# Worked problem: weak-localisation resistance of a narrow doped silicon line

An electron diffusing through a disordered line can travel round a closed path in either direction. When time reversal is a symmetry and the spin is not rotated on the way, the two directions have the same amplitude $\psi$. Their joint contribution to the return probability is then $|2\psi|^2=4|\psi|^2$, twice the classical sum $2|\psi|^2$. The rise in resistance caused by this interference is called weak localisation. Loops contribute as long as the electron keeps its phase, so the size of the effect is set by the phase length $L_\varphi$.

## Problem

A degenerately doped silicon wire of length $L$ = 5 µm joins two large contacts and is held at $T$ = 2 K. Its phase length is $L_\varphi$ = 100 nm. Its background resistance per length, meaning the part that does not depend on $L_\varphi$, is $r$ = 10 kΩ/µm. Write $R_0=rL$ for the background resistance of the whole line.

Treat the wire as a model metal with these assumed parameters:

- a square cross-section of side $w$ = 30 nm and area $A=w^2$;
- an electron density $n$ = 10²⁰ cm⁻³;
- one isotropic, parabolic, spin-degenerate band, with no valley index and with effective mass $m$ = 0.3 $m_e$.

The model has the following premises, and the results below are those of this model.

1. Electrons move independently and scatter elastically from random point impurities, with scattering time $\tau$ and mean free path $\ell=v_F\tau$, where $v_F$ is the Fermi velocity.
2. There is no magnetic field and no spin-orbit or spin-flip scattering.
3. Dephasing multiplies the interference term of a path of duration $t$ by $e^{-t/\tau_\varphi}$. The phase length is defined by $L_\varphi=\sqrt{D\tau_\varphi}$, with diffusion constant $D=v_F^2\tau/3$.
4. The side walls reflect electrons. An electron that enters a contact loses its phase.
5. The current is in the linear regime, and interference is kept to first order.

**(a)** Derive the interference correction to the conductance and the relative change in resistance for $w\ll L_\varphi\ll L$.

**(b)** Check the conditions of the derivation for this wire.

**(c)** Calculate the conductance correction and the resistance change at 2 K.

**(d)** The wire is warmed, and its resistance falls by 1 kΩ. With $R_0$ held fixed, find the new phase length.

## Solution

Throughout, $e$ is the elementary charge, $h=2\pi\hbar$, and

$$G_Q=\frac{2e^2}{h}=\frac{e^2}{\pi\hbar}$$

is the conductance quantum with both spin directions included. Its value is 77.5 µS, and $1/G_Q$ = 12.9 kΩ.

### (a) Derivation

**Step 1: the classical conductivity.** Let $\xi$ be the energy of a state measured from the Fermi energy $E_F$, and let $\nu$ be the density of states per volume for one spin direction. For $k_BT\ll E_F$, transport is evaluated at the Fermi energy. For $k_F\ell\gg1$, with $k_F$ the Fermi wave number, the disorder-averaged retarded and advanced Green functions are

$$g^{R,A}=\frac{1}{-\xi\pm i\hbar/2\tau}.$$

They describe an amplitude and its complex conjugate travelling between collisions. Two integrals of their product are needed:

$$\int_{-\infty}^{\infty} g^Rg^A\,d\xi=\frac{2\pi\tau}{\hbar},\qquad \int_{-\infty}^{\infty}(g^Rg^A)^2\,d\xi=\frac{4\pi\tau^3}{\hbar^3}.$$

Take $x$ along the wire. The average of $v_x^2$ over the Fermi surface is $v_F^2/3$, so the Kubo formula without interference gives, for both spins,

$$\sigma_0=\frac{e^2\hbar}{\pi}\,\nu\,\frac{v_F^2}{3}\int g^Rg^A\,d\xi=2e^2\nu D=\frac{ne^2\tau}{m}.\tag{1}$$

The last form is the Drude conductivity. It follows from $\nu=mk_F/2\pi^2\hbar^2$, $v_F=\hbar k_F/m$ and $n=k_F^3/3\pi^2$.

**Step 2: the sum over reversed paths.** Now let the amplitude and its conjugate visit the same impurities in opposite order. The pair scatters from wave vector $\mathbf k$ to $\mathbf k'$, and we write $\mathbf q=\mathbf k+\mathbf k'$. Each shared impurity contributes a factor $u$, fixed by the golden rule as $u=\hbar/2\pi\nu\tau$. Each further flight and collision multiplies the term by

$$\lambda=u\nu\int\left\langle g^R(\mathbf k)\,g^A(\mathbf q-\mathbf k)\right\rangle d\xi=\left\langle\frac{1}{1+i\tau\,\mathbf v\cdot\mathbf q}\right\rangle=\frac{\arctan q\ell}{q\ell}.$$

The brackets average over directions, and the energy of the state $\mathbf q-\mathbf k$ has been expanded as $\xi-\hbar\,\mathbf v\cdot\mathbf q$ for $q\ll k_F$.

For $q\ell\ll1$ this becomes $\lambda\simeq1-q^2\ell^2/3=1-D\tau q^2$. For $\tau\ll\tau_\varphi$, dephasing removes a further fraction $\tau/\tau_\varphi$ per flight. Paths with two, three and more collisions then form a geometric series, called the Cooperon:

$$\Gamma(q)=\frac{u\lambda}{1-\lambda}\simeq\frac{u}{D\tau\,(q^2+L_\varphi^{-2})}.\tag{2}$$

**Step 3: the correction to the conductivity.** In a volume $V$, the reversed paths add to the Kubo formula the term

$$\delta\sigma=\frac{e^2\hbar}{\pi V^2}\sum_{\mathbf k,\mathbf k'}v_xv_x'\,(g^Rg^A)_{\mathbf k}\,(g^Rg^A)_{\mathbf k'}\,\Gamma(|\mathbf k+\mathbf k'|).$$

Equation (2) peaks at $q=0$, which is backscattering, $\mathbf k'=-\mathbf k$. Setting $\mathbf k'=-\mathbf k$ in the other factors turns $v_xv_x'$ into $-v_x^2$, and this makes the correction negative. With the second integral of Step 1,

$$\delta\sigma=-\frac{e^2\hbar}{\pi}\,\nu\,\frac{v_F^2}{3}\,\frac{4\pi\tau^3}{\hbar^3}\,\frac1V\sum_{\mathbf q}\Gamma(q)=-\frac{2G_Q}{V}\sum_{\mathbf q}\frac{1}{q^2+L_\varphi^{-2}}.\tag{3}$$

The density of states, the Fermi velocity and the scattering time have cancelled from the prefactor. The sum has units of m², so $\delta\sigma$ is in S/m.

**Step 4: the modes of the wire.** The denominator of (3) is that of a diffusion equation with a loss term, and $q^2$ is an eigenvalue of $-\nabla^2$. For $\ell\ll w$, the motion is diffusive across the wire as well as along it. Premise 4 then requires modes with zero normal derivative at the side walls and zero value at the contacts:

$$q^2=\left(\frac{\pi j}{L}\right)^2+Q^2,\qquad Q^2=\left(\frac{\pi}{w}\right)^2(a^2+b^2),$$

with $j=1,2,\dots$ and $a,b=0,1,\dots$

The unperturbed electric field is uniform, so to first order $\delta G=\delta\sigma\,A/L$, where $\delta\sigma$ is the volume average (3) and $V=AL$. The modes that are uniform across the wire, $a=b=0$, give

$$\delta G=-\frac{2G_Q}{L^2}\sum_{j=1}^{\infty}\frac{1}{(\pi j/L)^2+L_\varphi^{-2}}.$$

The partial-fraction expansion of the hyperbolic cotangent,

$$\sum_{j=1}^{\infty}\frac{1}{\pi^2j^2+s^2}=\frac{1}{2s}\left(\coth s-\frac1s\right),$$

evaluates this sum with $s=L/L_\varphi$:

$$\delta G=-G_Q\,\frac{L_\varphi}{L}\left(\coth\frac{L}{L_\varphi}-\frac{L_\varphi}{L}\right).\tag{4}$$

For $L_\varphi\ll L$ the bracket tends to one, leaving

$$\boxed{\;\delta G=-\frac{2e^2}{h}\,\frac{L_\varphi}{L}\;}\tag{5}$$

**Step 5: the other transverse modes.** A mode with $Q>0$ gives a term like (5), with $L_\varphi$ replaced by the length $(Q^2+L_\varphi^{-2})^{-1/2}$. Write this length as $1/Q$ minus a remainder.

The $1/Q$ parts are summed up to the limit of diffusive motion, $Q\sim1/\ell$. They do not depend on $L_\varphi$ and so belong to $R_0$ by its definition. Since $1-(1+y)^{-1/2}\le y/2$ for $y\ge0$, each remainder is at most $1/(2Q^3L_\varphi^2)$.

Adding these bounds requires the sum of $(a^2+b^2)^{-3/2}$. The terms with one index zero give $2\zeta(3)$, where $\zeta$ is the Riemann zeta function. For the rest, $a^2+b^2\ge2ab$ bounds the sum by $2^{-3/2}\zeta(3/2)^2$. The remainders together, as a fraction of (5), are therefore at most

$$\eta=\frac12\left[2\zeta(3)+\frac{\zeta(3/2)^2}{2^{3/2}}\right]\left(\frac{w}{\pi L_\varphi}\right)^3.\tag{6}$$

The factor in front of the cube is 2.41. A line is quasi-one-dimensional for this effect when $\eta\ll1$. This condition compares the width with the phase length, and it is compatible with a width of many Fermi wavelengths.

**Step 6: from conductance to resistance.** The resistance is $R=1/(R_0^{-1}+\delta G)$. To first order its change is $\Delta R=-R_0^2\,\delta G$, so

$$\boxed{\;\frac{\Delta R}{R_0}=\frac{2e^2}{h}\,R_0\,\frac{L_\varphi}{L}=G_Q\,r\,L_\varphi\;}\tag{7}$$

The product $rL_\varphi$ is the resistance of one phase length of wire. The relative change is this resistance divided by $h/2e^2$, and the first-order treatment requires that ratio to be small.

### (b) Conditions for this wire

The cross-section is $A$ = 900 nm², so the resistivity is $\rho=rA$ = 9.00 × 10⁻⁴ Ω cm. To lowest order in the interference, $1/\rho$ is the conductivity $\sigma_0$ of (1). The assumed density and mass then give the microscopic scales of the model.

| Quantity | Formula | Value |
|---|---|---|
| Fermi wave number | $k_F=(3\pi^2n)^{1/3}$ | 1.44 nm⁻¹ |
| Fermi velocity | $v_F=\hbar k_F/m$ | 5.54 × 10⁵ m/s |
| Fermi energy | $E_F=\hbar^2k_F^2/2m$ | 262 meV |
| Scattering time | $\tau=m/(ne^2\rho)$ | 11.8 fs |
| Mean free path | $\ell=v_F\tau$ | 6.55 nm |
| Diffusion constant | $D=v_F^2\tau/3$ | 12.1 cm²/s |
| Dephasing time | $\tau_\varphi=L_\varphi^2/D$ | 8.26 ps |

Each condition of the derivation asks for one ratio to be small.

| Condition | Ratio | Value |
|---|---|---|
| Degenerate electrons | $k_BT/E_F$ | 6.58 × 10⁻⁴ |
| Weak disorder | $1/(k_F\ell)$ | 0.106 |
| Diffusion across the wire | $\ell/w$ | 0.218 |
| Many collisions before dephasing | $\tau/\tau_\varphi$ | 0.00143 |
| Quasi-one-dimensional line | $w/(\pi L_\varphi)$ | 0.0955 |
| Long line | $L_\varphi/L$ | 0.0200 |
| First-order correction | $G_QrL_\varphi$ | 0.0775 |

All seven ratios are below one quarter, and the largest is $\ell/w$. By (6), the part of the higher transverse modes that depends on $L_\varphi$ is at most 0.21 % of the correction (5).

### (c) Size of the correction

The background resistance is

$R_0=rL$ = (10 kΩ/µm) × (5 µm) = 50 kΩ,

which corresponds to a conductance of 20 µS. Equation (5) gives

$\delta G$ = −(77.5 µS) × (0.100 µm)/(5 µm) = **−1.55 µS**.

One phase length of wire has the resistance

$rL_\varphi$ = (10 kΩ/µm) × (0.100 µm) = 1 kΩ,

so equation (7) gives

$\Delta R/R_0$ = (1 kΩ)/(12.9 kΩ) = 0.0775, or **7.75 %**.

The resistance therefore rises by

$\Delta R$ = 0.0775 × (50 kΩ) = **3.87 kΩ**,

to a first-order total of 53.9 kΩ.

Equation (4) shows what the contacts change. Its bracket is 0.980, which gives $\delta G$ = −1.52 µS and $\Delta R$ = 3.80 kΩ. The contacts thus reduce the correction by 2.0 % of its value, because they cut off loops near the two ends.

The assumed density and mass do not appear in (7), so they affect the checks in (b) and leave $\Delta R/R_0$ unchanged at given $r$ and $L_\varphi$. The length $L$ also drops out: a longer line has a proportionally larger $\Delta R$ and the same percentage change. Written as $\Delta R/R_0=G_Q\rho L_\varphi/A$, the result shows that halving the cross-section at fixed resistivity and phase length doubles the percentage change, provided the conditions in (b) still hold.

The percentage change levels off at the 7.75 % of (7) only when the line is many phase lengths long, as the plot of $\Delta R/R_0$ from (4) against $L$ shows for fixed $r$ = 10 kΩ/µm and $L_\varphi$ = 100 nm. In shorter lines the contacts cut off more of the loops, and at $L=L_\varphi$ the change is down to 2.4 %. The present wire, with $L$ = 5 µm, lies close to the plateau, at 7.59 %.

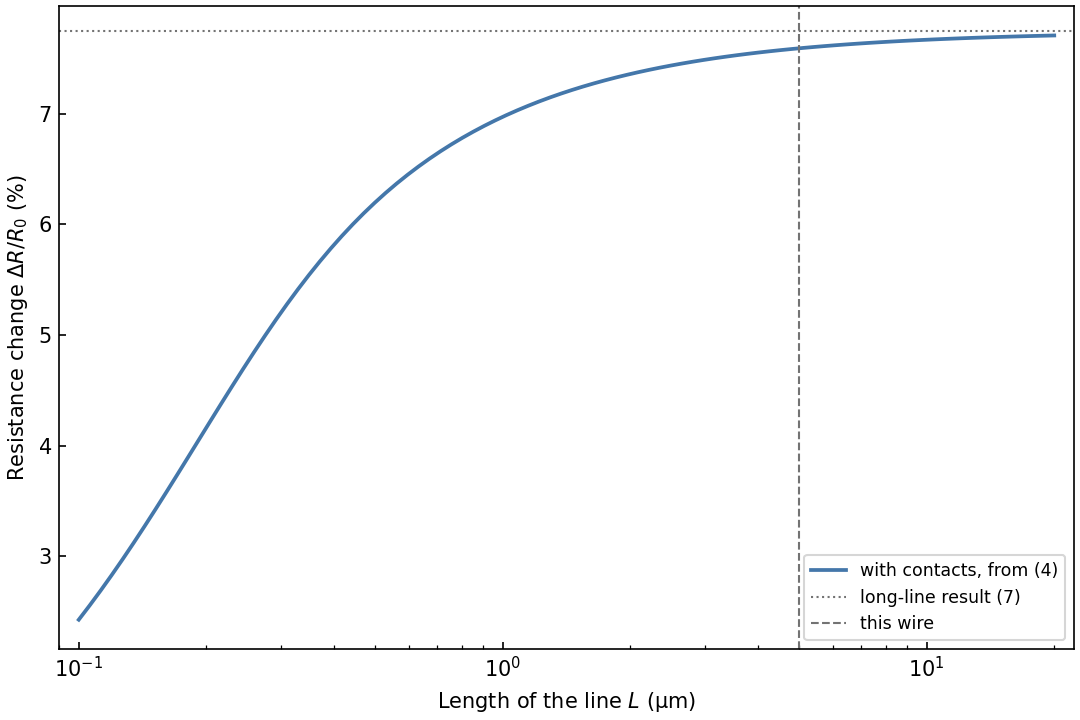

### (d) Phase length from a resistance change

By (7), the resistance is linear in the phase length:

$$R=R_0+G_Q\,r^2L\,L_\varphi.$$

Its slope is

$G_Qr^2L$ = (10 kΩ/µm)² × (5 µm)/(12.9 kΩ) = 38.7 kΩ/µm,

or 38.7 Ω for each nanometre of phase length. With $R_0$ fixed, the fall in resistance corresponds to a shortening of the phase length by

(1 kΩ)/(38.7 kΩ/µm) = 0.0258 µm = 25.8 nm.

The new phase length is

$L_\varphi'$ = 100 nm − 25.8 nm = **74.2 nm**.

At this value $L_\varphi'/L$ = 0.0148, and the bound (6) is 0.51 %, so the line is still long and quasi-one-dimensional. Weak localisation now adds 5.75 % to its background resistance.